**Student:** My attempt at the ion-peak separation in Thomson scattering is marked **wrong**. The tin plasma has ion charge $Z=10$, ion mass $M=118.71$ amu and $T_e=30$ eV, probed at $\lambda=532$ nm and scattering angle $\theta=90^\circ$. My model assumes $T_i=30$ eV and $n_e=$ 2 × 10¹⁸ cm$^{-3}$. Temperatures are energies.

**Lecturer:** Take me through it.

**Student:** I take one ion species, no drift, no magnetic field and damping weak enough to omit. Electrons are isothermal; ions are adiabatic with index 3. The light has its vacuum wavenumber and a small frequency shift, so the scattering wavenumber is $k=(4\pi/\lambda)\sin(\theta/2)$. With $\lambda_D^2=\varepsilon_0T_e/(n_ee^2)$ I get $k\lambda_D=0.481<1$: collective scattering. The ion peaks lie at the zeros of

$$\epsilon=1+\frac{1}{k^2\lambda_D^2}-\frac{\omega_{pi}^2}{\omega^2-3k^2T_i/M},\qquad \omega_{pi}^2=\frac{Zn_ee^2}{\varepsilon_0M}.$$

Since $\omega_{pi}^2\lambda_D^2=ZT_e/M$,

$$\omega^2=k^2c_s^2,\qquad c_s^2=\frac1M\left[\frac{ZT_e}{1+k^2\lambda_D^2}+3T_i\right].$$

Converting frequency to wavelength gives the separation

$$\frac{\Delta\lambda}{\lambda}=\frac{\lambda kc_s}{2\pi c}=\frac{2c_s}{c}\sin\frac\theta2\qquad\textbf{(wrong)},$$

or 41.3 pm.

**Lecturer:** Try backscattering, $\theta=\pi$. Wave crests recede and approach along the beam at speed $c_s$. With $\beta=c_s/c$, the Doppler formula for reflection gives wavelengths $\lambda(1\pm\beta)/(1\mp\beta)$. To first order they differ by $4\beta\lambda$. Your formula gives $2\beta\lambda$. That is the symptom.

**Student:** But I already have a factor of two. Doesn't that count the two peaks?

**Lecturer:** It comes from $k$: backscattering reverses the light's wavevector, changing it by twice its length. Each peak carries that factor separately. Your faulty line is the last one, where you called the shift of one peak the separation of both.

**Student:** The negative root is the same sound wave, though. Why count it?

**Lecturer:** At fixed scattering vector, $\omega=+kc_s$ and $\omega=-kc_s$ are waves running in opposite directions. One raises the light's frequency and the other lowers it. With probe frequency $\omega_0=2\pi c/\lambda$, the peaks sit at

$$\lambda_\pm=\frac{2\pi c}{\omega_0\mp kc_s}\simeq\lambda\pm\frac{\lambda^2kc_s}{2\pi c},$$

to first order in $c_s/c$. Subtracting gives the mended result:

$$\boxed{\frac{\Delta\lambda}{\lambda}=\frac4c\sin\frac\theta2\,\sqrt{\frac1M\left[\frac{ZT_e}{1+k^2\lambda_D^2}+3T_i\right]}}$$

In our model $c_s=16.5$ km/s, so the peaks lie 41.3 pm either side of the probe and $\Delta\lambda=82.7$ pm. You obtained half of that.

**Student:** Does a factor of two matter much for the ionisation balance?

**Lecturer:** It gets squared. Read the correct separation with your formula and you infer a sound speed $2c_s$. With $n_e$, $T_e$ and $T_i$ known, your inferred charge $Z'$ satisfies

$$\frac{Z'T_e}{1+k^2\lambda_D^2}+3T_i=4\left[\frac{ZT_e}{1+k^2\lambda_D^2}+3T_i\right],$$

so

$$Z'=4Z+9\,\frac{T_i}{T_e}\left(1+k^2\lambda_D^2\right)=51.1.$$

**Student:** That is 5.11 times the charge we started with, and tin has just 50 electrons to lose.

**Lecturer:** Yes, for these parameters the slip demands an impossible ion. Halve the peak-to-peak distance before treating it as a shift, and you recover $Z=10$.

Compare the mended separation with yours, both plotted against ion charge at fixed $T_e=30$ eV, $T_i=30$ eV, $n_e=$ 2 × 10¹⁸ cm$^{-3}$, $\lambda=532$ nm and $\theta=90^\circ$. The mended curve reaches 82.7 pm at $Z=10$. Yours is half as high and rises only as a square root, so it gets there only at $Z'=51.1$, beyond fully stripped tin.

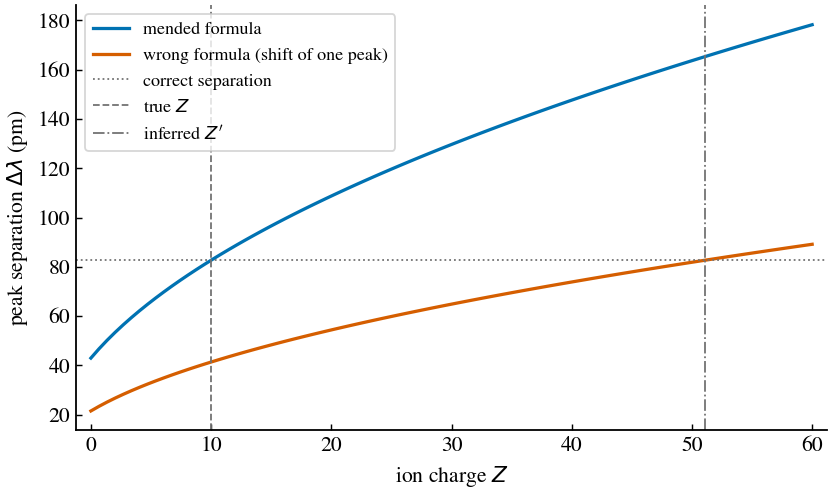

